**On the diagram and its signs.** A trap in PECVD silicon nitride is modelled by one lattice coordinate $x$ with frequency $\omega$ and equal curvature $\kappa$ in both charge states. With the electron bound, and with the electron at the band edge, the energies are

$$U_b=\tfrac12\kappa x^2,\qquad U_i=\varepsilon_T+\tfrac12\kappa(x-x_0)^2 .$$

Here $\varepsilon_T$ is the thermal depth and $\Delta=\tfrac12\kappa x_0^2$ the relaxation energy. Equating the two curves puts their crossing at

$$x_c=\frac{x_0}{2}\left(1+\frac{\varepsilon_T}{\Delta}\right),\qquad x_c-x_0=\frac{x_0}{2}\left(\frac{\varepsilon_T}{\Delta}-1\right).$$

"Weak coupling" means $\Delta<\varepsilon_T$: the crossing then lies beyond both minima, on the same side of each. For $\Delta>\varepsilon_T$ it lies between them.

**On the numbers.** The temperature is 350 K and the field $F$ is 0.04 V/nm. The model's parameters are assumed: $\varepsilon_T$ = 1.2 eV, $\Delta$ = 0.3 eV, $\hbar\omega$ = 60 meV and a band mass $m$ of 0.4 free-electron masses. All results below belong to this model trap. The elementary charge is $q>0$, and $\eta=\hbar\omega/(2kT)$.

## An attempt that is wrong

**Wrong from line (3) on.** The aim is the emission ratio $e(F)/e(0)$. The attempt starts from

$$\frac{e(F)}{e(0)}=\exp\frac{F^2}{F_c^2},\qquad F_c^2=\frac{3m\hbar}{q^2\tau_2^3} \tag{1}$$

and from the defect tunnelling time

$$\tau_1=\frac{1}{2\omega}\left[\operatorname{arsinh}\!\left(\frac{\varepsilon_T}{\Delta}\sinh\eta\right)-\eta\right]. \tag{2}$$

Both lines are sound and are derived below. For the trap, (2) gives $\tau_1$ = 6.86 × 10⁻¹⁵ s. The attempt continues: "The two oscillators reach the crossing from opposite sides, so the defect's time is taken out of the thermal time,"

$$\tau_2=\frac{\hbar}{2kT}-\tau_1\qquad\text{(wrong)}. \tag{3}$$

With $\hbar/(2kT)$ = 1.09 × 10⁻¹⁴ s this yields $\tau_2$ = 4.05 × 10⁻¹⁵ s, a characteristic field of 0.260 V/nm and

$$\frac{e(F)}{e(0)}=1.024\qquad\text{(wrong)}.$$

## The symptom

**On what $\tau_2$ measures.** Let $G(W)$ be the thermal weight with which the lattice supplies the energy $W$ to the electron. The time $\tau_2$ is defined by its logarithmic slope at $W=\varepsilon_T$:

$$\frac{2\tau_2}{\hbar}=-\frac{d\ln G}{dW}. \tag{4}$$

This slope has a lower bound that can be found without choosing any sign.

**On the weight itself.** For linear coupling to one mode in equilibrium, the numbers of absorbed and emitted phonons are independent Poisson variables with means $Sn$ and $S(n+1)$, where $S=\Delta/\hbar\omega$ and $n=1/(e^{2\eta}-1)$. A net absorption of $p=W/\hbar\omega$ phonons collects all pairs with $j+p$ absorbed and $j$ emitted:

$$G_p=e^{-S(2n+1)}\sum_{j\ge0}\frac{(Sn)^{j+p}}{(j+p)!}\frac{[S(n+1)]^j}{j!}
=e^{-S\coth\eta-p\eta}\,I_p(z),\qquad z=\frac{S}{\sinh\eta}. \tag{5}$$

The sum is the power series of the modified Bessel function $I_p$. The factor $e^{-p\eta}$ comes from $n/(n+1)=e^{-2\eta}$, and the argument from $2\sqrt{n(n+1)}=1/\sinh\eta$.

**On the bound.** For $z>0$ and $p\ge1$ one has $I_{p-1}(z)>I_p(z)$. One phonon fewer therefore raises the weight by more than $e^{\eta}$:

$$\frac{G_{p-1}}{G_p}=e^{\eta}\,\frac{I_{p-1}(z)}{I_p(z)}>e^{\eta}.$$

Reading this ratio as $e^{2\omega\tau_2}$, which is (4) over one phonon, gives $\tau_2>\hbar/(4kT)$. The bound is 5.46 × 10⁻¹⁵ s for this trap, and the attempt's $\tau_2$ lies below it. In terms of weights, the attempt claims a gain of 2.09 per phonon saved, while $e^\eta$ alone is 2.70 and the ratio from (5) is 25.5.

## The faulty line

**On line (3).** The sentence before it describes the diagram with $\Delta>\varepsilon_T$, where the crossing lies between the minima. There the argument of arsinh in (2) is smaller than $\sinh\eta$, so $\tau_1<0$ and

$$\tau_2=\frac{\hbar}{2kT}-|\tau_1|\qquad(\Delta>\varepsilon_T).$$

The trap at hand has $\Delta<\varepsilon_T$, hence $\tau_1>0$. Line (3) carries the minus sign of one diagram over to the other. With the signed time of (2), a single form covers both:

$$\tau_2=\frac{\hbar}{2kT}+\tau_1. \tag{6}$$

## The mended derivation

**On the step from Bessel functions to (6).** The recurrence

$$I_{p-1}(z)-I_{p+1}(z)=\frac{2p}{z}I_p(z)$$

turns into an equation for the ratio $r=I_{p-1}/I_p$ if $r$ changes little from one $p$ to the next. Then $I_{p+1}/I_p\simeq1/r$, and

$$r-\frac1r=\frac{2p}{z}\quad\Rightarrow\quad \ln r=\operatorname{arsinh}\frac pz .$$

Since $p/z=(\varepsilon_T/\Delta)\sinh\eta$ at $W=\varepsilon_T$, the logarithmic gain per phonon is

$$2\omega\tau_2=\eta+\operatorname{arsinh}\!\left(\frac{\varepsilon_T}{\Delta}\sinh\eta\right).$$

From here on $p$ is treated as continuous. Dividing by $2\omega$ and splitting off $\eta/\omega=\hbar/(2kT)$ leaves (6), with $\tau_1$ as in (2). The plus sign has come out of the algebra. For $\eta\gg1$ the hyperbolic sine becomes $e^\eta/2$, and $\tau_1$ tends to $(1/2\omega)\ln(\varepsilon_T/\Delta)$, whose sign shows the diagram at a glance.

The relaxation energy $\Delta$ is varied in the figure, which shows $\tau_2$ with either sign of $\tau_1$ at fixed $\varepsilon_T$ = 1.2 eV, $\hbar\omega$ = 60 meV and 350 K. The two curves cross at $\Delta=\varepsilon_T$, where $\tau_1$ changes sign. The mended time stays above the bound $\hbar/(4kT)$ throughout, while the wrong one falls below it at weak coupling, including at the trap's $\Delta$ = 0.3 eV.

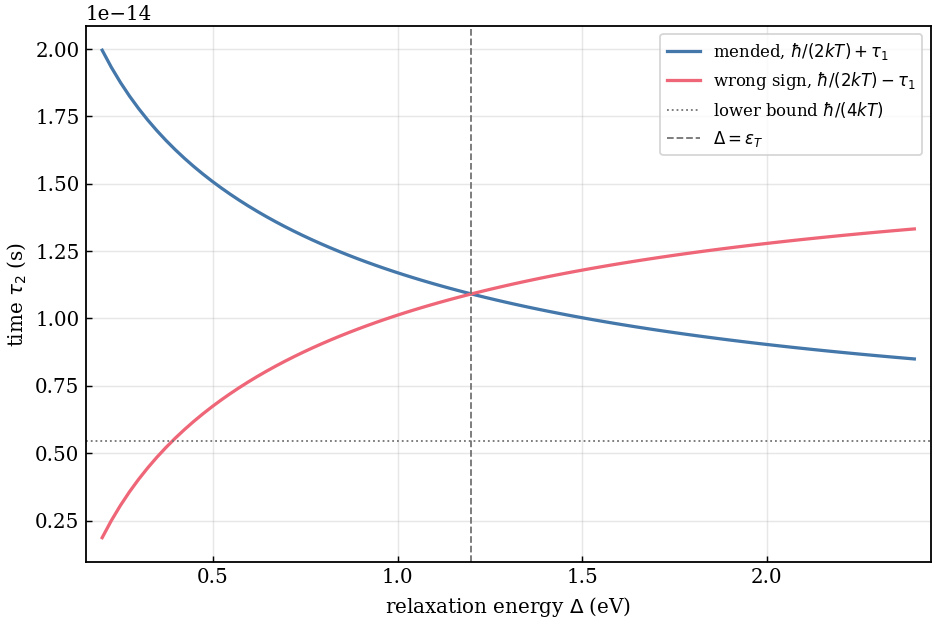

**On why $\tau_1$ is called a time.** Take $\Delta<\varepsilon_T$ and a total energy below the crossing. Under the barrier, each oscillator moves from its turning point to $x_c$ in imaginary time. With turning-point displacements $a_b$ and $a_i$ from the respective minima,

$$x_c=a_b\cosh\omega t_b,\qquad x_c-x_0=a_i\cosh\omega t_i .$$

At the crossing the potentials agree, so the imaginary momenta agree: $a_b\sinh\omega t_b=a_i\sinh\omega t_i$. Dividing the positions by this common value gives $\coth\omega t_b$ and $\coth\omega t_i$. The ratio of their sum to their difference is

$$\frac{\varepsilon_T}{\Delta}=\frac{2x_c-x_0}{x_0}=\frac{\sinh\omega(t_i+t_b)}{\sinh\omega(t_i-t_b)} .$$

At the energy for which $t_i-t_b=\hbar/(2kT)$, this is the relation between $\tau_2$ and $\tau_1$ found above. So $\tau_1=t_b$ is the time spent under the bound-state curve, and $\tau_2=t_i$ the time under the ionised one.

**On "neutral core".** The emptied trap is neutral, so the freed electron feels no Coulomb attraction. Along the direction $s$ of the electric force its potential energy is $-qFs$, with the band edge at the trap as zero. Let $E$ be the electron's energy for motion along $s$. The energy-normalised states are Airy functions, and their density at the trap is

$$\rho_F(E)=\frac{qF}{\varepsilon_F^2}\,\mathrm{Ai}^2\!\left(-\frac{E}{\varepsilon_F}\right),\qquad \varepsilon_F=\left(\frac{\hbar^2q^2F^2}{2m}\right)^{1/3}.$$

States with $E<0$ are reached by tunnelling. They need less lattice energy, since the lattice supplies $\varepsilon_T+E$ plus the transverse kinetic energy.

**On the origin of the square.** Two premises enter: the electronic coupling acts at the trap site and does not depend on energy or field, and $\ln G$ is replaced by its tangent at $\varepsilon_T$. The transverse motion then gives a factor independent of $F$, and

$$e(F)\propto\int_{-\infty}^{\infty}\rho_F(E)\,e^{-2\tau_2E/\hbar}\,dE .$$

With $\lambda=2\tau_2\varepsilon_F/\hbar$ and the integral

$$\int_{-\infty}^{\infty}\mathrm{Ai}^2(u)\,e^{\lambda u}\,du=\frac{e^{\lambda^3/12}}{2\sqrt{\pi\lambda}},$$

one obtains

$$e(F)\propto\frac12\sqrt{\frac{m}{\pi\hbar\tau_2}}\;\exp\frac{q^2F^2\tau_2^3}{3m\hbar}.$$

The prefactor contains no $F$, because $\varepsilon_F^{3/2}=\hbar qF/\sqrt{2m}$ cancels the field in $\rho_F$. Dividing by the limit $F\to0$ gives (1), with $\tau_2$ from (6).

**On "moderate field".** The mean of $E$ under the last integral's weight follows by differentiating its logarithm with respect to $-2\tau_2/\hbar$:

$$\bar E=\frac{\hbar}{4\tau_2}-\varepsilon_m,\qquad \varepsilon_m=\frac{q^2F^2\tau_2^2}{2m}.$$

The field thus shifts emission downward by $\varepsilon_m$, here 0.111 eV. At $E=-\varepsilon_m$ the first term dropped from the tangent expansion of $\ln G$ has the magnitude

$$\frac{\varepsilon_m^2}{2\hbar\omega\sqrt{\varepsilon_T^2+\Delta^2/\sinh^2\eta}},$$

which is 0.084. It is less than a tenth of the exponent $F^2/F_c^2$ = 2.00.

## The size of the error

**On the corrected values.** Both columns use the same $\tau_1$, field, mass and temperature.

| Quantity | Wrong sign | Mended |
|---|---:|---:|
| $\tau_2$ (s) | 4.05 × 10⁻¹⁵ | 1.78 × 10⁻¹⁴ |
| $F_c$ (V/nm) | 0.260 | 0.0283 |
| $e(F)/e(0)$ | 1.024 | 7.39 |

**On what the slip costs.** The wrong sign makes $F_c$ too large by a factor of 9.18, the power $3/2$ of the ratio of the two times. It makes the ratio $e(F)/e(0)$ too small by a factor of 7.21. 